\paragraph{Where the weight $d-z$ comes from.}
Let $z$ run from the channel ($z=0$) to the gate ($z=d$) through an insulator of permittivity $\varepsilon$. Its traps, of uniform density $N_t$, start empty and neutral; at time $t$ a fraction $f(z,t)$ holds a charge $-q$. Threshold is defined by a fixed channel charge and potential. By Gauss's law, a trapped sheet at $z$ then changes the field over the remaining distance $d-z$, so
\begin{equation}
\Delta V_{\rm th}=\frac{qN_t}{\varepsilon}\int_0^d (d-z)\,f\,dz .
\end{equation}

\paragraph{Where the sharp front enters.}
Take a time-independent capture time $\tau=t_0e^{z/\lambda}$, with $\lambda$ the decay length of the tunnelling probability, and allow no emission or hopping between traps. Then $\partial_t f=(1-f)/\tau$ gives
\begin{equation}
f=1-\exp\!\left[-e^{(x-z)/\lambda}\right],\qquad x=\lambda\ln(t/t_0).
\end{equation}
Assuming a sharp front means replacing $f$ by 1 for $z<x$ and by 0 beyond. For $0<x<d$ this yields
\begin{equation}
\Delta V_0=\frac{qN_t}{\varepsilon}P(x),\qquad P(x)=xd-\frac{x^2}{2}.
\end{equation}

\paragraph{What the step leaves out.}
With $s=(z-x)/\lambda$, the front has the normalized profile $g(s)=-\partial_s f=e^{-s}\exp(-e^{-s})$. Substituting $u=e^{-s}$ gives $\int_{-\infty}^{\infty}e^{ks}g\,ds=\Gamma(1-k)$ for $k<1$. Differentiation at $k=0$ gives the mean $\gamma$, Euler's constant, and the variance $\pi^2/6$. The front is therefore centred at $\bar x=x+\gamma\lambda$, with variance $\pi^2\lambda^2/6$.

\paragraph{The correction.}
Integrate the threshold shift by parts, using $P'(z)=d-z$, and extend the limits to infinity. This averages the quadratic $P$ over $g$:
\begin{equation}
\Delta V_{\rm th}=\frac{qN_t}{\varepsilon}\left[P(\bar x)-\frac{\pi^2\lambda^2}{12}+R\right].
\end{equation}
The remainder from extending the limits is
\begin{equation}
R=\int_{-\infty}^0(d-z)(1-f)\,dz+\int_d^\infty(z-d)f\,dz .
\end{equation}
Put $r=t/t_0$. The inequalities $1-f\le e^{-r(1-z/\lambda)}$ and $f\le e^{(x-z)/\lambda}$ give
\begin{equation}
0<R<\left(\frac{\lambda d}{r}+\frac{\lambda^2}{r^2}\right)e^{-r}+\lambda^2e^{-(d-x)/\lambda}.
\end{equation}
For $t\gg t_0$ and $d-x\gg\lambda$, $R$ is thus exponentially small. Dropping it, the correction $\delta=\Delta V_{\rm th}-\Delta V_0$ is
\begin{equation}
\delta=\frac{qN_t}{\varepsilon}\left[\gamma\lambda(d-x)-\left(\frac{\gamma^2}{2}+\frac{\pi^2}{12}\right)\lambda^2\right].
\end{equation}
The first-order term is positive; for $\lambda\ll x\ll d$ its relative size is $\gamma/\ln(t/t_0)$.

\paragraph{How large it is.}
Model an In$_2$O$_3$ transistor with 5 nm of HfO$_2$ by the assumed parameters $\varepsilon/\varepsilon_0$ = 20, $N_t$ = 10¹⁹ cm$^{-3}$, $\lambda$ = 0.15 nm and $t_0$ = 10⁻⁶ s. The following values belong to this model.

\begin{center}
\begin{tabular}{ccccc}
$t$ (s) & $x$ (nm) & $\Delta V_0$ (mV) & $\delta$ (mV) & $\delta/\Delta V_0$ (\%)\\
\hline
0.001 & 1.04 & 42.0 & 2.90 & 6.9\\
1 & 2.07 & 74.3 & 2.09 & 2.8\\
1000 & 3.11 & 96.9 & 1.28 & 1.3
\end{tabular}
\end{center}

The sharp front underestimates the shift at all three times. The bound on $qN_tR/\varepsilon$ is largest in the last row, at 6.8 × 10⁻⁷ mV.

The closed form for $\delta$ is compared in the figure with the full integral minus $\Delta V_0$, for the same model with $d$ = 5 nm and $\lambda$ = 0.15 nm, as $x$ moves from the channel to the gate. The two coincide and fall linearly in $\ln t$, except near $t=t_0$ and where $x$ comes within a few $\lambda$ of $d$, so that $R$ is no longer negligible. The first-order term alone lies above the closed form by a constant 0.20 mV.

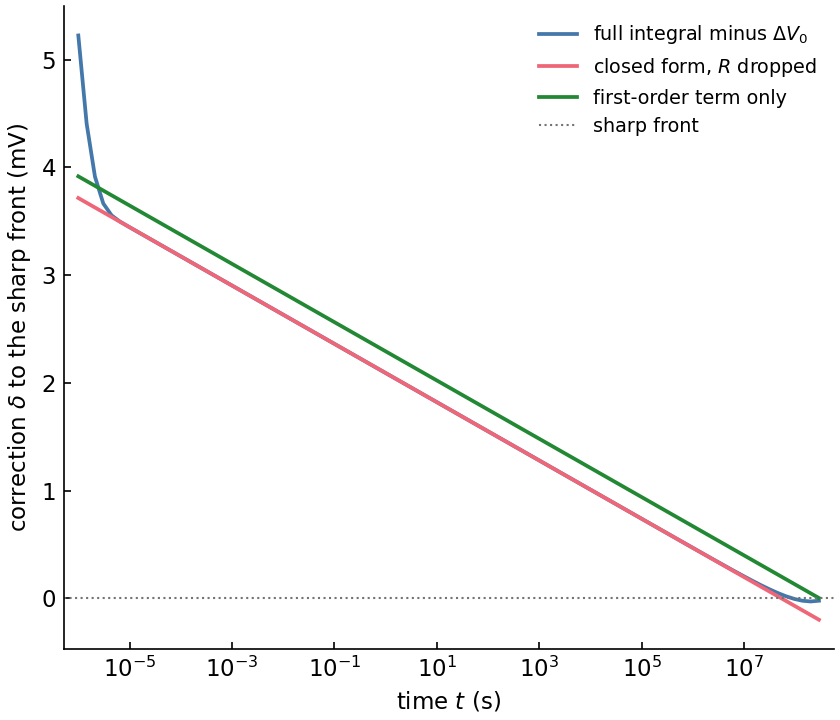

\paragraph{What happens to the logarithmic law.}
Replacing $x$ by $\bar x$ amounts to multiplying $t_0$ by $e^{-\gamma}$ = 0.561. Beyond this rescaling, the width of the front lowers the shift by the constant $\pi^2qN_t\lambda^2/(12\varepsilon)$, here 0.167 mV. With $R$ dropped, the slope is
\begin{equation}
\frac{\partial\,\Delta V_{\rm th}}{\partial\ln t}=\frac{qN_t\lambda}{\varepsilon}\,(d-\bar x),
\end{equation}
so the shift is logarithmic in time while $\bar x\ll d$. In the model the front passes mid-thickness by the last row, and the slope falls from 5.26 mV in the first row to 2.45 mV in the last. At all three times, omitting $x^2/2$ from $P$ changes the shift more than assuming a sharp front does.